BOND-ENERGY ESTIMATE OF LIGAND EXCHANGE AND ITS ERROR GROWTH

Result

A metal M carries ligands L. Each exchange replaces one M–L bond by a bond to a surface atom Z, which gives up its hydrogen:

  M–L + Z–H → M–Z + L–H

With one tabulated bond enthalpy D per bond type, the estimated enthalpy of n exchanges is

  ΔH(n) = n b,  b = D(M–L) + D(Z–H) − D(M–Z) − D(L–H).

An error in b is shared by all n exchanges and contributes in proportion to n. Uncorrelated errors of the separate steps, with zero mean and equal variance, contribute in proportion to √n. The derivation below gives both parts and their combination.

1. Conventions and premises

ΔH is the enthalpy of the products minus that of the reactants, so a negative value means that heat is released at constant pressure. All energies are per event: per bond for D, per exchange for b, and per set of n exchanges for ΔH(n). Multiplication by the Avogadro constant gives molar values.

D is the enthalpy needed to split a bond homolytically, with one electron of the pair going to each side. Both sides are relaxed after the split. Breaking a bond therefore contributes +D, and forming it contributes −D.

The premises are:

(P1) All species are at the same temperature and pressure. Gases are ideal, so the enthalpies of separate species add.

(P2) The n exchanges form a chain of states A₀ → A₁ → … → Aₙ. Here Aₖ is the surface together with the metal species after k exchanges. Each step also releases one gas molecule LH.

(P3) The estimate uses the same four table values in every step.

(P4) The errors have the statistical properties stated in section 4.

2. One exchange as a closed cycle

Enthalpy is a state function, so step k may be evaluated along any path with the same end states. Take this path:

(a) Break one M–L bond in Aₖ₋₁. This leaves a state B and a free radical L.
  Dₖ(M–L) = H(B) + H(L) − H(Aₖ₋₁)

(b) Break one Z–H bond in B. This leaves a state C and a free H atom.
  Dₖ(Z–H) = H(C) + H(H) − H(B)

(c) Join the open metal site and the open Z site in C. This gives Aₖ and releases
  Dₖ(M–Z) = H(C) − H(Aₖ).

(d) Join L and H. This releases
  D(L–H) = H(L) + H(H) − H(LH).

Add the first two and subtract the last two. H(B), H(C), H(L) and H(H) each appear once with either sign and cancel:

  Δₖ = Dₖ(M–L) + Dₖ(Z–H) − Dₖ(M–Z) − D(L–H)
    = H(Aₖ) + H(LH) − H(Aₖ₋₁).

The second line is the reaction enthalpy of step k, so the first line is an identity under P1 and P2. The index k on the bond enthalpies matters: they belong to the particular states met in that step. Bonds inside L are not broken along the path, and any relaxation of L after its release is contained in the D values by definition.

3. From one exchange to n exchanges

Summing the step enthalpies makes the intermediate states cancel in pairs:

  ΔH_true(n) = Δ₁ + Δ₂ + … + Δₙ = H(Aₙ) + n H(LH) − H(A₀).

P3 now replaces each Δₖ by the same number b, formed from the four table values. The sum has n equal terms, hence

  ΔH(n) = n b = n [D(M–L) + D(Z–H) − D(M–Z) − D(L–H)].

The signs follow from the path: the two broken bonds enter with plus, the two formed bonds with minus.

4. Two sources of error

Consider a class of similar exchange reactions, and let D⁰ be the mean bond enthalpy of each type over this class. Let b⁰ be the bracket formed from the D⁰ values. The error of the estimate in step k is

  eₖ = b − Δₖ = (b − b⁰) + (b⁰ − Δₖ) = c + sₖ.

The first part, c = b − b⁰, comes from errors in the table. It has no index k, because the same table is used in every step. The second part, sₖ = b⁰ − Δₖ, comes from the difference between step k and the class mean.

Angle brackets ⟨ ⟩ denote the average over possible table errors and over reactions of the class. The statistical premises P4 are:

  ⟨c⟩ = 0, ⟨c²⟩ = σc²
  ⟨sₖ⟩ = 0, ⟨sₖ²⟩ = σs² for every k
  ⟨sₖ sⱼ⟩ = 0 for k ≠ j, and ⟨c sₖ⟩ = 0

The class must be wider than the n steps under study. If D⁰ were the mean over precisely these n steps, the sₖ would add up to zero, and for σs > 0 they could not be uncorrelated.

5. The error of the bracket

Let δ₁, δ₂, δ₃ and δ₄ be the errors of the table values for M–L, Z–H, M–Z and L–H, each measured from D⁰. Then

  c = δ₁ + δ₂ − δ₃ − δ₄.

Let the δ have zero mean and root-mean-square (rms) values u₁ to u₄. If they are uncorrelated, the cross terms in ⟨c²⟩ vanish and the signs disappear on squaring:

  σc² = u₁² + u₂² + u₃² + u₄².

If the errors of the two metal bonds have correlation r, so that ⟨δ₁δ₃⟩ = r u₁u₃, one cross term survives:

  σc² = u₁² + u₂² + u₃² + u₄² − 2r u₁u₃.

A positive r reduces the error, because one of these bonds is broken and the other formed. An equal shift of all four table values cancels in c altogether.

Uncorrelated table entries do not make the step errors uncorrelated. The four δ are combined once, into one number c, and this number is then used n times.

6. Growth with n

The error of the whole estimate is the sum of the step errors:

  E(n) = ΔH(n) − ΔH_true(n) = n c + (s₁ + s₂ + … + sₙ).

Square and average. The first term gives n²σc². The square of the sum contains n terms ⟨sₖ²⟩ = σs², while its cross terms vanish by P4. The products of c with sₖ vanish as well. Therefore

  σ(n)² = ⟨E(n)²⟩ = n²σc² + nσs².

The two limiting cases are:

  σs = 0: σ(n) = n σc  (common error)
  σc = 0: σ(n) = √n σs  (independent step errors)

If the step variances differ, nσs² is replaced by the sum of the n variances.

The same result can be written with the correlation between two step errors. For k ≠ j, ⟨eₖeⱼ⟩ = σc², and each eₖ has variance σc² + σs². The correlation is ρ = σc²/(σc² + σs²), and

  σ(n) = σ(1) √[n + n(n − 1)ρ].

Setting ρ = 1 gives n, and setting ρ = 0 gives √n.

For σc > 0 the two parts are equal when nσc = √n σs, that is at

  n* = σs²/σc².

Above n* the common part is the larger one. With n treated as a continuous variable and both σ positive, the local growth exponent is

  p(n) = d ln σ / d ln n = (nσc² + σs²/2) / (nσc² + σs²).

It lies between 1/2 and 1, increases with n, and equals 3/4 at n*.

Adding the common part and the step part in quadrature, σ(n)² = n²σc² + nσs², gives the total error plotted here against n/n*, with σc and σs held fixed and positive, n treated as continuous, and all errors in units of n*σc. The total follows the step part well below n* and the common part well above it, and it bends from one slope to the other around the crossing of the two parts at n*.

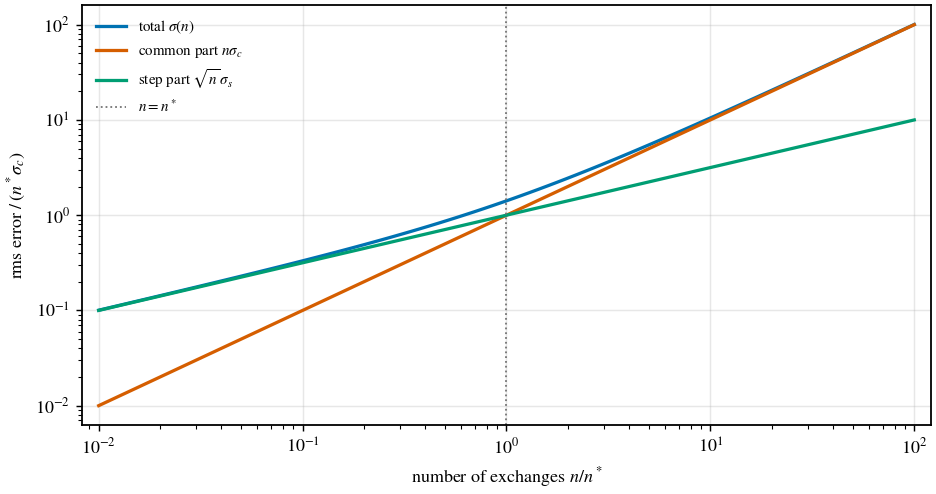

7. Consequence for the sign of ΔH

To judge whether an exchange is exothermic, compare the size of the estimate with its rms error:

  |ΔH(n)| / σ(n) = |b| / √(σc² + σs²/n).

The step part loses weight as n grows, since its contributions partly cancel. The common part keeps its weight. For σc > 0 the ratio stays below |b|/σc when σs > 0, and equals |b|/σc when σs = 0. Counting more ligands therefore cannot repair a poorly known bracket; better table values can.

8. Illustration: Al–CH₃ bonds exchanged with O–H

Take one monomeric Al(CH₃)₃ molecule that exchanges all three ligands with surface hydroxyl groups:

  Al(CH₃)₃ + 3 O–H(surface) → Al(–O)₃(surface) + 3 CH₄

Here M = Al, L = CH₃, Z = O and n = 3. The bond enthalpies and their rms errors are assumed parameters of a model system:

  Al–C: 2.9 eV, error 0.10 eV
  O–H: 4.8 eV, error 0.05 eV
  Al–O: 5.2 eV, error 0.20 eV
  C–H: 4.5 eV, error 0.02 eV

The four table errors are taken as uncorrelated. The step-to-step scatter is assumed to be σs = 0.15 eV.

Bracket:
  b = 2.9 + 4.8 − 5.2 − 4.5 = -2.00 eV per exchange

Error of the bracket:
  σc = √(0.10² + 0.05² + 0.20² + 0.02²) eV = 0.23 eV

The Al–O entry supplies 76 percent of σc², so it is the first value to improve in this model.

Estimate and rms errors after each exchange:

  n = 1: ΔH = -2.00 eV; common part 0.23 eV; step part 0.15 eV; total 0.27 eV
  n = 2: ΔH = -4.00 eV; common part 0.46 eV; step part 0.21 eV; total 0.51 eV
  n = 3: ΔH = -6.00 eV; common part 0.69 eV; step part 0.26 eV; total 0.74 eV

From n = 1 to n = 3 the common part grows by the factor 3 and the step part by √3. The crossover lies at n* = 0.43, below the first exchange, so the common part is the larger one in all three lines.

Treating the full errors of the three steps as independent would give √3 σ(1) = 0.48 eV. This understates the model's total error of 0.74 eV, because it ignores that the same table was used three times.

The ratio |ΔH|/σ is 7.28 for one exchange and 8.14 for three, with the upper bound |b|/σc = 8.70. The model result for the complete exchange is

  ΔH(3) = -6.00 eV per Al atom, with an rms error of 0.74 eV.